Friction-induced subambient pressure under a low-pivot carrier head: a question of response

A carrier head presses a wafer of diameter 300 mm onto a wet, moving pad. Friction tilts the wafer, and the slurry film under the tilted wafer develops a pressure below ambient. The question is how this suction responds when one condition is changed.

Model and conventions

The pad moves in the +x direction at speed U, and the wafer does not rotate. The wafer is a rigid disc of radius R whose centre lies at x = y = 0. The pad enters under the leading edge, x = −R, and leaves under the trailing edge, x = +R. The head holds the wafer at a frictionless pivot above its centre, at height H over the polished face. H is counted positive above the face and negative below it.

The pad asperities act as independent linear springs of stiffness K per unit area, with K constant over the pressures considered. Their mean contact pressure is P. The total tangential traction on the wafer is f times the local contact pressure, with f constant. The slurry is an incompressible Newtonian liquid of viscosity μ that fills a thin gap of mean height h0. Inertia is left out, the pad is treated as impermeable, and the asperities are taken to carry load without obstructing the flow. Film pressure p is measured relative to ambient, so p = 0 at r = R, where r is the distance from the wafer centre.

Moment arms are evaluated in the untilted geometry, and all balances are kept to first order in the tilt angle θ. The gap is

h(x) = h0 + θx.

Positive θ means that the leading edge dips and the gap widens in the direction of pad motion.

Step 1: the tilt

The pad drags the wafer face in the +x direction with force fPπR². Because the pivot lies above the face, this force swings the face downstream about the pivot, and the leading edge dips. The friction moment is fPHπR².

The springs are compressed more at the leading edge and less at the trailing edge, so the contact pressure is P − Kθx. Its restoring moment is

Kθ ∫ x² dA = πKθR⁴/4.

The film pressure found in step 2 is even in x to first order and adds no moment. Equating the two moments gives

θ = 4fPH/(KR²).

The leading edge therefore dips by

a = θR = 4fPH/(KR).

The contact pressure stays positive over the whole face if Ka < P, that is, if 4f|H|/R < 1.

Step 2: the film pressure

With no slip at pad and wafer, the flow per unit width is Uh/2 − (h³/12μ) ∂p/∂x along x and −(h³/12μ) ∂p/∂y along y. Conservation of volume gives the Reynolds equation

∇·(h³∇p) = 6μU dh/dx = 6μUθ.

For θ = 0 the solution is p = 0, so p is itself of first order in θ. To that order h³ on the left may be replaced by h0³:

∇²p = 6μUθ/h0³.

The right side is constant and the boundary is a circle, so p depends on r alone. The solution that is finite at the centre and zero at the edge is

p(r) = −(3μUθ/2h0³)(R² − r²).

Define the central suction as s = −p(0). Inserting θ gives

s = 6μUfPH/(Kh0³),  p(r) = −s(1 − r²/R²).

A positive s is a pressure below ambient. A negative s is a pressure above ambient. The average of 1 − r²/R² over the disc is 1/2, so the film pulls the wafer down with force πR²s/2. The head must then supply the load per unit area

L = P − s/2,

where L includes the weight of the wafer.

Reference state

The given conditions are R = 150 mm, H = 5 mm, P = 20 kPa and U = 1 m/s. The assumed model parameters are f = 0.4, K = 5 kPa/µm, h0 = 30 µm and μ = 0.001 Pa·s. They give

θ = 1.42 µrad,
a = 0.213 µm,
s = 1.78 kPa,
L = 19.1 kPa.

The ratio a/h0 is 0.00711, and 4fH/R is 0.0533, so contact is kept across the face.

The question

Each change below starts from the reference state. Predict whether the central suction rises, falls or changes sign, and by how much.

A. The wafer is replaced by one of diameter 200 mm, with the pivot at the same height.
B. The pivot is moved to an effective centre of rotation 2 mm below the polished face.
C. The pad is replaced by one of equal K and f whose asperities are shorter, so that the same P is reached at a mean gap of 27 µm.
D. On the original pad, the mean contact pressure is raised to 25 kPa.
E. The pad motion is reversed and its speed is halved.

In A, B, C and E the head load is adjusted so that P keeps its reference value. In D it is adjusted to reach the new P. Parameters that are not mentioned keep their values, except that the gap in D follows from the springs.

Prediction by reasoning

A. A smaller wafer feels less friction, which suggests a weaker tilt. But the friction moment scales as R², while the restoring moment per unit tilt scales as R⁴. The tilt therefore grows as 1/R² when the wafer shrinks. The film pressure produced by a given tilt scales as R², because the liquid has a shorter way to the edge of a smaller wafer. The two factors cancel, and the central suction does not change. The edge dip grows as 1/R. The total pull of the film falls as R², since the same central suction acts over a smaller disc.

B. With the pivot below the face, the friction force acts above the pivot and its moment reverses. The leading edge now rises, the gap narrows in the direction of motion, and the liquid is driven into a converging wedge. The suction becomes an overpressure. Its magnitude is smaller than that of the original suction, because the lever arm is shorter.

C. The tilt is set by friction and springs, and neither has changed. The film has. The pressure needed to drive a given flow through the gap scales as 1/h0³, while the imbalance of dragged flow, Uθ/2 per unit area, is unchanged. The suction rises. To first order a gap reduction of 10% raises it by three times that fraction, 30%. Since 1/(1 − ε)³ exceeds 1 + 3ε for 0 < ε < 1, the full rise is larger than this estimate.

D. Higher contact pressure means proportionally higher friction and tilt. It also compresses the springs and closes the mean gap, according to dh0 = −dP/K. Both effects strengthen the suction, so the response is more than proportional. Differentiating ln s along this path gives the local exponent

d ln s/d ln P = 1 + 3P/(Kh0).

In the reference state this is 1.40. The pressure rise of 25% should therefore raise the suction by about 35%, as a first-order estimate.

E. Reversing U in the formula while leaving everything else alone would suggest an overpressure. But friction follows the motion. When the pad reverses, the friction force reverses, and the opposite edge dips. That edge is now the leading edge, so the gap again widens in the direction of motion. The sign of s is unchanged. With constant f the tilt has the same magnitude, while the dragged flow is halved. The suction falls to one half.

Check by calculation

A. The new tilt is θ = 4fPH/(KR²) = 3.20 µrad, and the edge dip becomes 0.320 µm. The central suction from this tilt is

s = 3μUθR²/(2h0³) = 1.78 kPa,

equal to the reference value. The total pull πR²s/2 falls from 62.8 N to 27.9 N, a factor of 4/9. Here 4fH/R is 0.0800, so contact is still kept across the face.

B. The formula holds for either sign of H. With H = −2 mm,

s = −0.711 kPa.

The central film pressure is thus 0.711 kPa above ambient. The required head load is L = 20.4 kPa. It now exceeds P, because the head must press against the film as well as the asperities.

C. The suction is multiplied by the cube of the gap ratio:

s = s_ref (30/27)³ = 2.44 kPa.

The rise is 37.2%, above the first-order estimate as predicted.

D. The springs close the mean gap by ΔP/K = 1 µm, to h0 = 29 µm. Then

s = s_ref (25/20)(30/29)³ = 2.46 kPa.

The rise is 38.4%. Friction alone would have given 25%; the closing gap supplies the rest.

A gap that follows the springs is compared with one fixed at 30 µm in the plot of central suction against mean contact pressure, with H = 5 mm, U = 1 m/s and f, K and μ at their reference values. The two curves cross at the reference pressure of 20 kPa. Above it the closing gap gives the stronger suction, and below it the wider gap gives the weaker one.

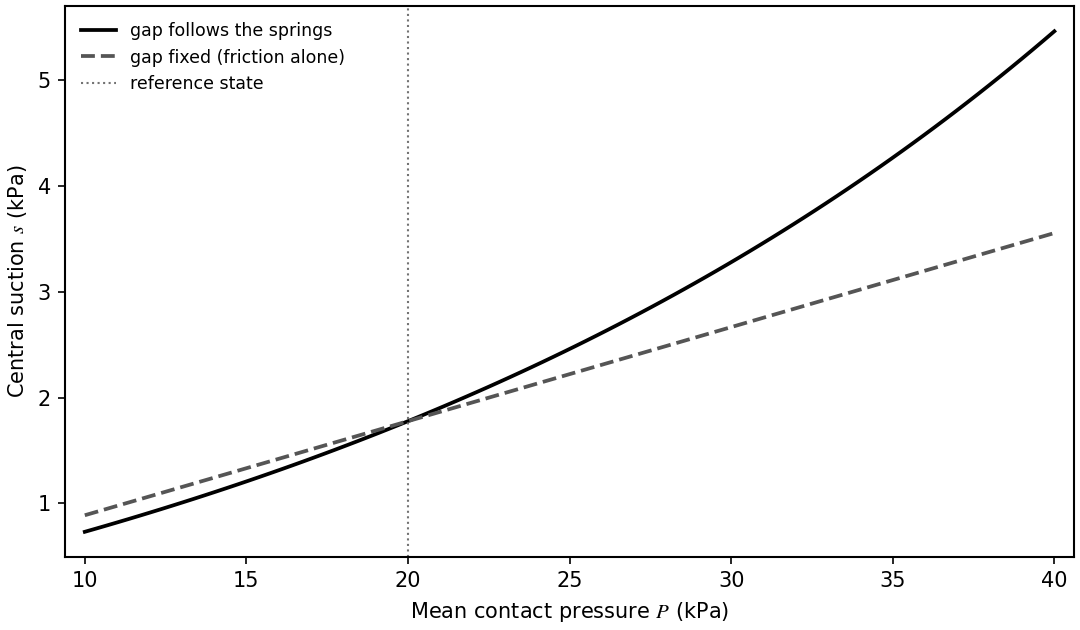

E. Write the pad velocity as V and the friction traction as τ, both signed along the original x axis. The central suction is then

s = 6μVτH/(Kh0³).

The change replaces V = U by −U/2 and τ = fP by −fP. The two minus signs cancel, leaving

s = 0.889 kPa,

half the reference value and still a suction.

Summary of the responses

Change | Central suction s (kPa) | Ratio to reference
A, smaller wafer | 1.78 | 1
B, pivot below face | −0.711 | −0.400
C, smaller gap | 2.44 | 1.37
D, higher contact pressure | 2.46 | 1.38
E, reversed at half speed | 0.889 | 0.500

The sign of the response is decided by the side of the face on which the pivot lies: H > 0 gives suction for either direction of pad motion, H < 0 gives overpressure, and H = 0 removes both the tilt and the film pressure. The size follows from tilt and film together. Wafer radius enters both and cancels at the centre, whereas contact pressure enters through friction and again through the gap.